\section{Dopant transfer through a segregating heterointerface between half-spaces}

A doped layer in contact with an undoped layer of another composition loses dopant through the interface during annealing. Two quantities describe the transfer: the concentration that the receiving layer acquires at the interface, and the dose that has crossed after a time $t$. Both follow in closed form when each layer is a half-space with its own constant diffusivity.

\subsection{Premises and conventions}

The interface is the fixed plane $x=0$. Layer 1, the source, fills $x<0$; layer 2, the receiver, fills $x>0$. Concentrations $C_1(x,t)$ and $C_2(x,t)$ count dopant atoms per volume, and a flux is positive when it points towards $+x$. The premises are as follows.

\begin{enumerate}
\item Composition and strain are uniform within each layer and constant in time. The dopant obeys Fick's law, $J_i=-D_i\,\partial C_i/\partial x$, with diffusivities $D_1>0$ and $D_2>0$ that depend on neither concentration, position nor time. There is no drift and no dopant reaction.
\item At $t=0$ layer 1 has the uniform concentration $C_0$ and layer 2 is empty.
\item The two sides of the interface are in local equilibrium for all $t>0$, with a constant segregation coefficient $m>0$ defined as the source-side concentration divided by the receiver-side concentration.
\item The interface plane stores no dopant.
\end{enumerate}

Conservation of dopant within each layer, $\partial C_i/\partial t=-\partial J_i/\partial x$, combined with premise 1 gives
\begin{equation}
\frac{\partial C_1}{\partial t}=D_1\frac{\partial^2 C_1}{\partial x^2}\quad(x<0),\qquad
\frac{\partial C_2}{\partial t}=D_2\frac{\partial^2 C_2}{\partial x^2}\quad(x>0).
\label{eq:pde}
\end{equation}
Premise 2 supplies the initial values $C_1(x,0)=C_0$ and $C_2(x,0)=0$. Premise 3 reads
\begin{equation}
C_1(0^-,t)=m\,C_2(0^+,t).
\label{eq:seg}
\end{equation}
By premise 4 the flux that reaches the interface from the left equals the flux that leaves it to the right:
\begin{equation}
D_1\left.\frac{\partial C_1}{\partial x}\right|_{0^-}=D_2\left.\frac{\partial C_2}{\partial x}\right|_{0^+}.
\label{eq:flux}
\end{equation}

A solution is called admissible if the deviations $C_1-C_0$ and $C_2$ are smooth up to the interface for $t>0$, if they and their derivatives decay at large $|x|$ fast enough for the integrals below to converge and to be differentiated in time, and if the integrals of their squares over the respective layers tend to zero as $t\to0^+$. The last requirement states in what sense the initial values are attained.

\subsection{Reduction to an ordinary differential equation}

The premises contain no length: the layers are unbounded and the initial concentrations are uniform. This suggests a solution that depends on $x$ and $t$ through one dimensionless variable in each layer. Set
\begin{equation}
C_i(x,t)=f_i(\eta_i),\qquad \eta_i=\frac{x}{2\sqrt{D_i t}}.
\end{equation}
The chain rule gives
\begin{equation}
\frac{\partial C_i}{\partial t}=-\frac{\eta_i}{2t}\,f_i'(\eta_i),\qquad
D_i\frac{\partial^2 C_i}{\partial x^2}=\frac{1}{4t}\,f_i''(\eta_i).
\end{equation}
Equating the two expressions and multiplying by $4t$ yields
\begin{equation}
f_i''+2\eta_i f_i'=0 .
\label{eq:ode}
\end{equation}
Multiplication by $e^{\eta_i^2}$ turns the left side into the derivative of $e^{\eta_i^2}f_i'$. Hence $f_i'$ is a constant times $e^{-\eta_i^2}$, and $f_i$ is a constant plus a multiple of the integral of this Gaussian. With
\begin{equation}
\operatorname{erfc}(z)=\frac{2}{\sqrt{\pi}}\int_z^\infty e^{-s^2}\,ds,\qquad \operatorname{erfc}(0)=1,
\end{equation}
the constants can be chosen to suit each layer.

For fixed $x\neq0$, the limit $t\to0^+$ sends $|\eta_i|$ to infinity, as does the limit $|x|\to\infty$ at fixed $t$. The initial value therefore fixes the far value as well: $f_1\to C_0$ for $\eta_1\to-\infty$ and $f_2\to0$ for $\eta_2\to+\infty$. Since $\operatorname{erfc}(z)\to0$ for $z\to+\infty$,
\begin{align}
C_1(x,t)&=C_0-a\,\operatorname{erfc}\!\left(\frac{-x}{2\sqrt{D_1t}}\right),\qquad x<0,\label{eq:c1}\\
C_2(x,t)&=b\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D_2t}}\right),\qquad x>0,\label{eq:c2}
\end{align}
with two constants $a$ and $b$ still to be found.

\subsection{The interface concentration}

At $x=0$ both complementary error functions equal 1. The segregation condition \eqref{eq:seg} becomes
\begin{equation}
C_0-a=m\,b .
\label{eq:alg1}
\end{equation}
Differentiating \eqref{eq:c1} and \eqref{eq:c2} gives
\begin{equation}
\left.\frac{\partial C_1}{\partial x}\right|_{0^-}=-\frac{a}{\sqrt{\pi D_1t}},\qquad
\left.\frac{\partial C_2}{\partial x}\right|_{0^+}=-\frac{b}{\sqrt{\pi D_2t}} .
\end{equation}
In the flux condition \eqref{eq:flux} the common factor $-1/\sqrt{\pi t}$ cancels, which leaves
\begin{equation}
a\sqrt{D_1}=b\sqrt{D_2}.
\label{eq:alg2}
\end{equation}
This cancellation is what allows constant $a$ and $b$ to satisfy the interface conditions at every time. Inserting $a=b\sqrt{D_2/D_1}$ into \eqref{eq:alg1} gives $C_0=b\,(m+\sqrt{D_2/D_1})$. Because $b=C_2(0^+,t)$, which is denoted $C_{2\mathrm i}$ from here on,
\begin{equation}
C_{2\mathrm i}=\frac{C_0\sqrt{D_1}}{\sqrt{D_2}+m\sqrt{D_1}},\qquad
a=\frac{C_0\sqrt{D_2}}{\sqrt{D_2}+m\sqrt{D_1}} .
\label{eq:ci}
\end{equation}
The receiver-side concentration thus takes a constant value for all $t>0$, and so does the source-side concentration $mC_{2\mathrm i}$.

\subsection{Integral of the profile and uniqueness}

The dose requires the integral of $\operatorname{erfc}$. For $u>0$ the factor $s/u$ exceeds 1 throughout the range $s>u$, so
\begin{equation}
\operatorname{erfc}(u)<\frac{2}{\sqrt\pi}\int_u^\infty\frac{s}{u}\,e^{-s^2}ds=\frac{e^{-u^2}}{u\sqrt\pi},
\end{equation}
and $u\operatorname{erfc}(u)\to0$ for $u\to\infty$. Integration by parts then gives, for $z\ge0$,
\begin{equation}
\int_z^\infty\operatorname{erfc}(u)\,du=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}(z),
\label{eq:ierfc}
\end{equation}
which equals $1/\sqrt\pi$ at $z=0$.

The profiles found above are admissible. They are smooth for $t>0$, and their deviations decay like Gaussians by the bound just derived. Moreover, $0<\operatorname{erfc}(u)\le1$ for $u\ge0$ implies $\operatorname{erfc}^2\le\operatorname{erfc}$, so that
\begin{equation}
\int_0^\infty\operatorname{erfc}^2\!\left(\frac{x}{2\sqrt{Dt}}\right)dx\le 2\sqrt{\frac{Dt}{\pi}}\;\to\;0\qquad(t\to0^+).
\end{equation}

No other admissible solution exists. Let $u_1$ and $u_2$ be the differences between two admissible solutions in layers 1 and 2. They obey \eqref{eq:pde}, \eqref{eq:seg} and \eqref{eq:flux}, since these equations are linear and homogeneous. Define
\begin{equation}
E(t)=\frac12\int_{-\infty}^0u_1^2\,dx+\frac m2\int_0^\infty u_2^2\,dx\;\ge0 .
\end{equation}
Differentiate in time, replace the time derivatives by means of \eqref{eq:pde}, and integrate by parts. The terms at infinity vanish. With $G=D_1\partial_xu_1|_{0^-}=D_2\partial_xu_2|_{0^+}$ the result is
\begin{equation}
\frac{dE}{dt}=\bigl[u_1(0^-,t)-m\,u_2(0^+,t)\bigr]G-D_1\int_{-\infty}^0\!\left(\frac{\partial u_1}{\partial x}\right)^{\!2}dx-mD_2\int_0^\infty\!\left(\frac{\partial u_2}{\partial x}\right)^{\!2}dx .
\end{equation}
The bracket is zero by \eqref{eq:seg}, so $E$ cannot increase. Since $E\to0$ for $t\to0^+$ and $E\ge0$, it follows that $E=0$ for all $t>0$, and the two solutions coincide. The trial form in $\eta_i$ has therefore lost nothing.

\subsection{The transferred dose}

The dose $Q(t)$ is the number of dopant atoms per interface area in layer 2. Substituting $x=2\sqrt{D_2t}\,u$ in \eqref{eq:c2} and using \eqref{eq:ierfc} at $z=0$,
\begin{equation}
Q(t)=\int_0^\infty C_2\,dx=2\sqrt{D_2t}\;C_{2\mathrm i}\int_0^\infty\operatorname{erfc}(u)\,du
=2C_{2\mathrm i}\sqrt{\frac{D_2t}{\pi}} .
\label{eq:dose}
\end{equation}
Two balances confirm this. The interface flux is $J(0,t)=C_{2\mathrm i}\sqrt{D_2/(\pi t)}$, and its integral from 0 to $t$ is again \eqref{eq:dose}; the singularity at $t=0$ is integrable. The loss of layer 1 is
\begin{equation}
\int_{-\infty}^0(C_0-C_1)\,dx=2a\sqrt{\frac{D_1t}{\pi}},
\end{equation}
which equals $Q$ because of \eqref{eq:alg2}.

Inserting \eqref{eq:ci} into \eqref{eq:dose} and dividing numerator and denominator by $\sqrt{D_1D_2}$ gives a form that treats the layers as resistances in series:
\begin{equation}
Q(t)=2C_0\sqrt{\frac t\pi}\;\frac{1}{\dfrac{1}{\sqrt{D_1}}+\dfrac{m}{\sqrt{D_2}}} .
\label{eq:series}
\end{equation}
The larger of the two terms in the denominator has the greater influence on the dose. Logarithmic differentiation makes this quantitative:
\begin{equation}
\frac{\partial\ln Q}{\partial\ln D_1}=\frac{\sqrt{D_2}}{2(\sqrt{D_2}+m\sqrt{D_1})},\qquad
\frac{\partial\ln Q}{\partial\ln D_2}=\frac{m\sqrt{D_1}}{2(\sqrt{D_2}+m\sqrt{D_1})} .
\label{eq:sens}
\end{equation}
The two sensitivities add up to $1/2$.

Now let the initial loading be reversed: layer 2 starts at $C_0$ and layer 1 is empty. The source diffusivity is then $D_2$, the receiver diffusivity is $D_1$, and the ratio of source-side to receiver-side concentration is $1/m$. Equation \eqref{eq:series} with these replacements gives the reversed dose
\begin{equation}
Q_{\mathrm{rev}}(t)=2C_0\sqrt{\frac t\pi}\;\frac{1}{\dfrac{1}{\sqrt{D_2}}+\dfrac{1}{m\sqrt{D_1}}}=m\,Q(t).
\label{eq:rev}
\end{equation}

\subsection{Continuous concentration with unequal diffusivities}

For $m=1$ the concentration is continuous at the interface, while its gradient jumps by the factor $D_1/D_2$ according to \eqref{eq:flux}. With $r=\sqrt{D_2/D_1}$,
\begin{equation}
C_{2\mathrm i}=\frac{C_0}{1+r},\qquad
Q=\frac{2C_0}{1+r}\sqrt{\frac{D_2t}{\pi}} .
\label{eq:mone}
\end{equation}
If the receiver is the slow layer, $r\to0$ at fixed $D_2$, the interface concentration tends to $C_0$ and the source acts as a supply of constant concentration. If the receiver is the fast layer, $r\to\infty$ at fixed $D_1$, the interface concentration tends to zero and $Q\to2C_0\sqrt{D_1t/\pi}$. In both limits the smaller diffusivity sets the dose. By \eqref{eq:rev}, interchanging the loaded and the empty layer leaves the dose unchanged at $m=1$, although it changes the interface concentration from $C_0/(1+r)$ to $C_0r/(1+r)$.

\subsection{Numerical illustration: boron at an interface with $m=1$}

Consider a model couple for boron, with silicon as layer 1 and silicon-germanium as layer 2. The segregation coefficient is set to $m=1$. The diffusivities are assumed parameters of the model: $D_1=$ 10⁻¹⁴ cm$^2$/s and $D_2=$ 10⁻¹⁶ cm$^2$/s. Layer 1 starts at $C_0=$ 10¹⁸ cm$^{-3}$, and the anneal lasts 3600 s. All results below belong to this model.

The square root of the diffusivity ratio is $r=$ 0.100. Equation \eqref{eq:mone} gives the interface concentration
\begin{equation}
C_{2\mathrm i}=\frac{C_0}{1+r},
\end{equation}
that is, 9.09 × 10¹⁷ cm$^{-3}$. The diffusion lengths are $2\sqrt{D_1t}=$ 120 nm in the source and $2\sqrt{D_2t}=$ 12 nm in the receiver. The transferred dose follows from \eqref{eq:dose}:
\begin{equation}
Q=2C_{2\mathrm i}\sqrt{\frac{D_2t}{\pi}},
\end{equation}
that is, 6.15 × 10¹¹ cm$^{-2}$.

The asymmetry of the profile shows at equal distances $d=$ 10 nm from the interface. Equation \eqref{eq:c1} gives 9.18 × 10¹⁷ cm$^{-3}$ on the source side, and \eqref{eq:c2} gives 2.17 × 10¹⁷ cm$^{-3}$ on the receiver side. The fraction of the transferred dose that lies deeper than $d$ is the ratio of \eqref{eq:ierfc} at $z=d/(2\sqrt{D_2t})$ to its value at $z=0$,
\begin{equation}
\phi(d)=e^{-z^2}-\sqrt\pi\,z\operatorname{erfc}(z),
\end{equation}
which amounts to 0.147.

Equation \eqref{eq:sens} gives the sensitivities 0.0455 to $D_1$ and 0.455 to $D_2$. The dose of this couple thus responds more strongly to a relative change of the receiver diffusivity than to an equal relative change of the source diffusivity.

Reversing the loading exposes the difference between interface concentration and dose:

\begin{center}
\begin{tabular}{lcc}
\hline
Layer loaded with boron & Interface concentration (cm$^{-3}$) & Dose (cm$^{-2}$)\\
\hline
Layer 1 (fast) & 9.09 × 10¹⁷ & 6.15 × 10¹¹\\
Layer 2 (slow) & 9.09 × 10¹⁶ & 6.15 × 10¹¹\\
\hline
\end{tabular}
\end{center}

The interface concentrations differ by the factor $1/r=$ 10, while the doses agree. With the fast layer as receiver, the lower interface concentration is offset by the greater depth over which the boron spreads.

Both concentration profiles bend sharply at $x=0$, with the steeper slope in layer 2. They are drawn for the two loadings after 3600 s, with $m=1$, $D_1=$ 10⁻¹⁴ cm$^2$/s, $D_2=$ 10⁻¹⁶ cm$^2$/s and $C_0=$ 10¹⁸ cm$^{-3}$. The transferred boron forms a high, narrow profile when layer 2 receives it and a low, wide one when layer 1 does, and the areas under these two parts are equal.

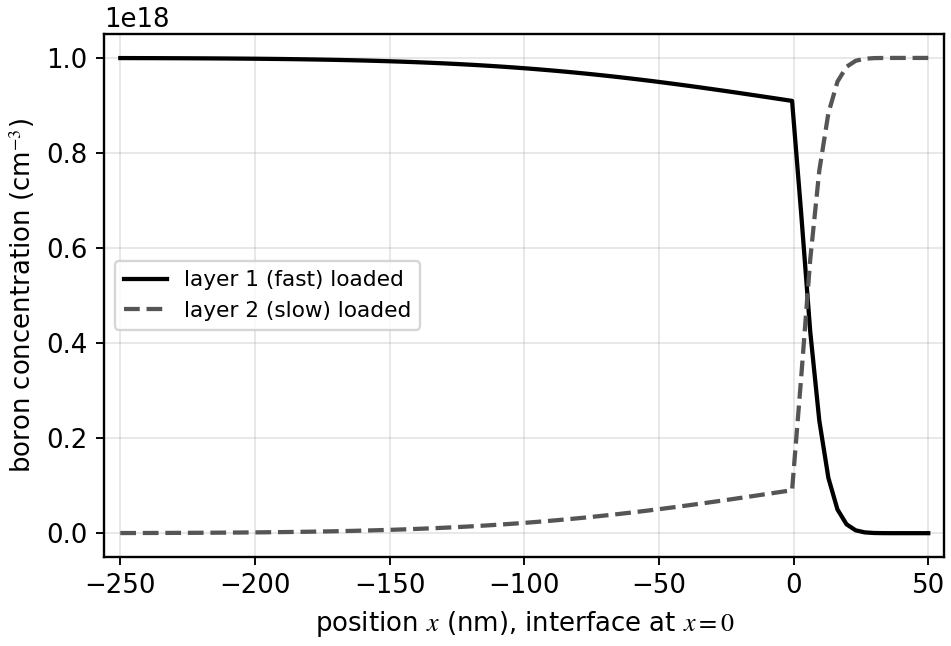

